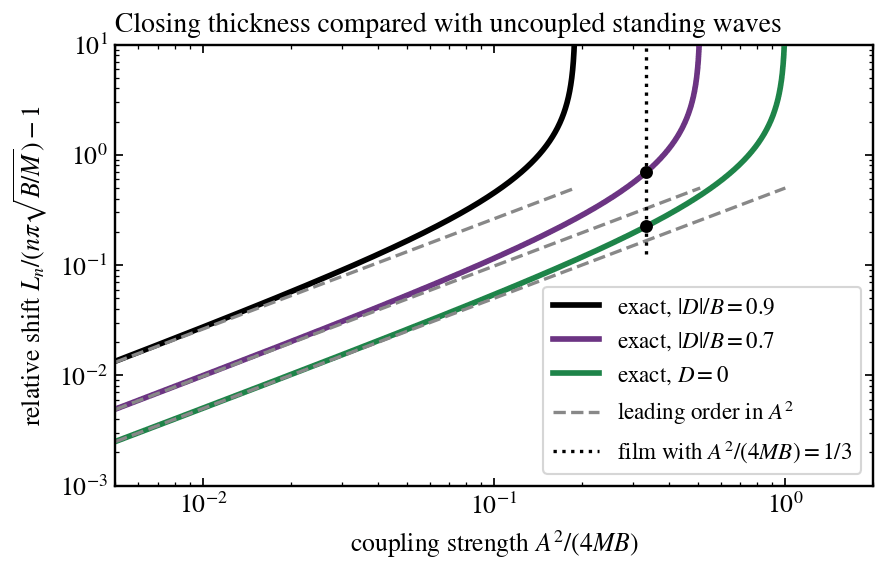

How much does a surface state fade between one gap closing and the next? The figure plots only thicknesses, but their shifts contain the answer.

The curves come from a four-band continuum model of a topological-insulator film with hard walls. $L_n$ is the thickness at which the zone-centre gap closes for the $n$th time. $M$ is the inverted mass, $B$ and $D$ multiply $k_z^2$ (with $D$ making electrons and holes unequal), and $A$ couples the two orbitals linearly in $k_z$.

A surface state enters the film as $e^{-\kappa z}\sin qz$, with $\kappa^2+q^2=M/B$. Closings occur at $L_n=n\pi/q$, so the plotted shift $y$ gives

$$1+y=\frac{\sqrt{M/B}}{q},\qquad \frac{\kappa}{q}=\sqrt{(1+y)^2-1}.$$

Over one closing interval, $\pi/q$, the amplitude envelope falls by

$$f=e^{-\pi\kappa/q}.$$

**Readings.** Take the two dots on the dotted line, where only $D$ differs.

| dot | $y$ | $\kappa/q$ | $f$ |
|---|---|---|---|
| green | $0.22\pm0.02$ | $0.70\pm0.04$ | $0.11\pm0.01$ |
| purple | $0.70\pm0.05$ | $1.37\pm0.06$ | $0.013\pm0.003$ |

The asymmetry less than doubles $\kappa/q$, yet the surviving amplitude drops about eightfold. For $D=0$, $f$ is also the factor by which successive gap maxima shrink in thick films, because the gap comes from the overlap of the two surface states.

**The scaling.** Only the height $y$ enters $f$. Draw a horizontal line: wherever it cuts the three solid curves, the fading per interval is the same, although the couplings differ. For small $y$, $\kappa/q\approx\sqrt{2y}$, so fading sets in much sooner than the shift. At $y=10^{-2}$ the closing has moved by 1%, but the envelope already loses about 36% per interval.

**A new case.** Go to coupling $10^{-1}$ on the black curve, read the height and insert it. You should find that 3 to 4% of the amplitude survives each interval.